**Logarithmic edge field of a multi-zone junction extension**

A depleted junction extension ends in a step of its areal charge. The lateral field grows logarithmically as the step is approached. Splitting the step into N equal parts divides the strength of each logarithm by N. The total field near a part also contains contributions from the other parts, so it does not in general fall by the same factor. The derivation below gives both results.

**1. Premises and conventions**

• The interface is the plane y = 0. The semiconductor, with permittivity ε_s, fills y < 0. The dielectric, with permittivity ε_d, fills y > 0. Both are linear, uniform and isotropic, and these are absolute permittivities.

• Nothing varies along z. The x axis points outward, from the main junction towards the outer end of the extension.

• The extension is fully depleted. Its ionised dopants are modelled as a charge sheet of zero thickness at y = 0, which starts at x = 0. Charge per area is signed: for N_A ionised acceptors per area it is −qN_A, with q > 0 the elementary charge.

• The field calculated is that of this sheet. Charges in the main junction, in the drift region and on electrodes add their own fields by superposition and are not included.

• The sheet's field vanishes at infinite distance.

**2. A line charge on the interface**

Place a charge λ per unit length on the line x = 0, y = 0, and let r be the distance from it. Try a radial field of the same magnitude in both media:

E(r) = A/r.

This field satisfies every condition away from the line:

• It is the gradient field of the potential −A ln r + constant, which obeys Laplace's equation in each medium for r > 0.

• Its tangential component is continuous across y = 0.

• On y = 0 the radial direction lies in the interface. The normal component of the displacement is therefore zero on both sides, as required where there is no surface charge.

Gauss's law fixes A. Half of a cylinder of radius r lies in each medium, so per unit length

πr ε_s A/r + πr ε_d A/r = λ,

which gives

E(r) = λ / [π(ε_s + ε_d) r].

The sum of the permittivities appears because each medium carries flux through one half of the cylinder.

**3. A uniform sheet of finite length**

Let the sheet have charge S per area for 0 < x < L. A strip of width dx′ at x′ is a line charge S dx′. At a point P = (x, y), the x component of its field contains the factor (x − x′)/[(x − x′)² + y²]. Superposition gives

E_x = K ∫₀ᴸ (x − x′)/[(x − x′)² + y²] dx′,

with K = S/[π(ε_s + ε_d)].

The integrand has the antiderivative −½ ln[(x − x′)² + y²] with respect to x′. Inserting the limits gives

E_x = ½K ln{[x² + y²]/[(x − L)² + y²]}.

Let r₀ be the distance from P to the inner end x = 0, and r₁ the distance from P to the outer end x = L. Then

E_x = K ln(r₀/r₁).   (1)

The formula holds in both media. On the sheet itself, the limit y → 0 is the same from above and below, so (1) also gives the lateral field there.

Now put P at a distance d from the outer end, so that r₁ = d with d < L. The triangle inequality gives L − d ≤ r₀ ≤ L + d. Hence

E_x = K [ln(L/d) + δ],  with ln(1 − d/L) ≤ δ ≤ ln(1 + d/L).

Both bounds tend to zero as d/L → 0. For d ≪ L the edge field is therefore

E_x ≈ S/[π(ε_s + ε_d)] · ln(L/d).   (2)

**4. Dividing the step into N parts**

Keep the charge S per area next to the main junction, but lower it to zero in N equal steps at x₁ < x₂ < … < x_N = L. With x₀ = 0, zone j lies between x_{j−1} and x_j and has the charge per area

S_j = S (N − j + 1)/N.

This profile is a superposition of N uniform sheets. Sheet k has charge S/N per area and extends from 0 to x_k. In zone j the sheets k = j, …, N overlap, and their number is N − j + 1, as required.

Apply (1) to each sheet, with r_k the distance from P to step k:

E_x = (K/N) Σₖ ln(r₀/r_k),  k = 1, …, N.   (3)

Let P approach step m, so that r_m = d. Separating this term gives

E_x = (K/N) [ln(L/d) + g],

g = ln(r₀/L) + Σ_{k≠m} ln(r₀/r_k).

If b is the smallest distance from step m to another step or to the inner end, then r₀ and every r_k with k ≠ m are at least b − d. For d ≪ b, none of these distances approaches zero, and g tends to a finite constant as d → 0. The coefficient of ln(1/d) at each step is therefore

K/N = S/[Nπ(ε_s + ε_d)].   (4)

This is the required reduction by N. "Well separated" means d ≪ b; the condition d ≪ L alone does not suffice when the zones are short.

**5. The constant contributed by the other steps**

For zones of equal length ℓ = L/N, the constant g can be written out. As P approaches step m, r₀ → mℓ and r_k → |k − m|ℓ. The product of |k − m| over all k ≠ m is (m − 1)!(N − m)!. Equation (3) then becomes, for d ≪ ℓ,

E_x ≈ (K/N) ln{ m^N ℓ / [(m − 1)!(N − m)! d] }.   (5)

For two zones, ℓ = L/2, and the two steps give

inner step (m = 1): E_x ≈ (K/2) ln[L/(2d)],

outer step (m = 2): E_x ≈ (K/2) ln(2L/d).

Compare these with the single step (2) at the same S, L and d. The inner step has less than half of that field, and the outer step has more than half. The difference comes from the finite constants, since both logarithmic coefficients are K/2.

**6. A step of finite width**

The logarithm diverges at d = 0 because the charge was assumed to change abruptly. Suppose instead that a single step is a linear ramp of width w < 2L, centred at x = L. The ramp is a uniform distribution of small steps at x = L + u, with −w/2 < u < w/2. Each corresponds to a sheet starting at x = 0. At the centre of the ramp r₀ = L, and averaging (1) gives

E_x = (K/w) ∫ ln(L/|u|) du = K [ln(2L/w) + 1],

where the integral runs from −w/2 to w/2. The field is finite. It equals K ln(L/d) with d = w/(2e), where e is the base of the natural logarithm. For a ramp at step m of a multi-zone extension, the same average gives that step's own contribution (K/N)[ln(2x_m/w) + 1], provided w < 2x_m.

**7. Numerical illustration: two zones in silicon under silicon nitride**

Take a p-type extension with 10¹² cm⁻² ionised acceptors in the inner zone and 5 × 10¹¹ cm⁻² in the outer zone. The total length is L = 100 µm, divided equally, and the field is evaluated on the interface at d = 1 µm outward from each step.

The relative permittivity of silicon is 11.7 at 300 K (compiled value, Ioffe Institute). That of the silicon nitride is an assumed model parameter, 7. The results are therefore those of the model.

The charge magnitude is |S| = 0.00160 C/m², and

|K| = |S|/[π(ε_s + ε_d)] = 30.8 kV/cm.

Each of the two steps has the logarithmic coefficient |K|/2 = 15.4 kV/cm.

At the chosen points, all distances in (3) are known, so no approximation for small d is needed:

• Single step at x = L, for comparison: |E_x| = |K| ln[(L + d)/d] = 142 kV/cm.

• Inner step of two: |E_x| = (|K|/2) {ln[(L/2 + d)/d] + ln[(L/2 + d)/(L/2 − d)]} = 61.2 kV/cm.

• Outer step of two: |E_x| = (|K|/2) {ln[(L + d)/d] + ln[(L + d)/(L/2 + d)]} = 81.6 kV/cm.

The approximations of sections 3 and 5 give 142, 60.2 and 81.6 kV/cm, in the same order. Because the acceptor charge is negative, all three fields point inward, towards the main junction.

Relative to the single step, the field is 0.430 times as large at the inner step and 0.574 times as large at the outer step. The logarithmic coefficient is halved at both.

The comparison of the two steps with the single step is plotted against the distance d from each step, with the inner-zone acceptor density fixed at 10¹² cm⁻², L at 100 µm and the relative permittivities at 11.7 and 7. Towards small d, the curves of both steps run parallel to half the single-step field, as the halved coefficient requires. The outer step stays above that half and the inner step below it.

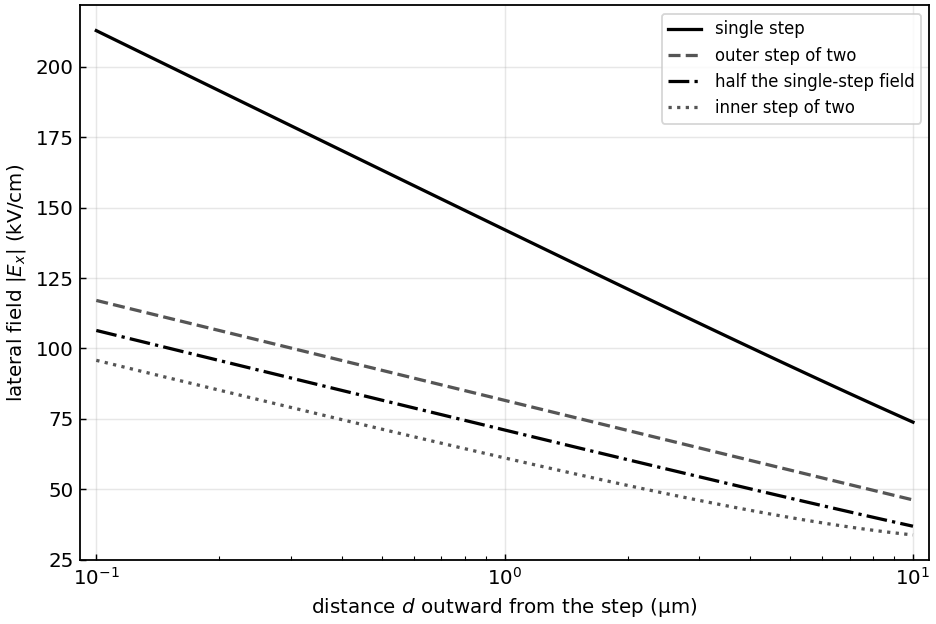

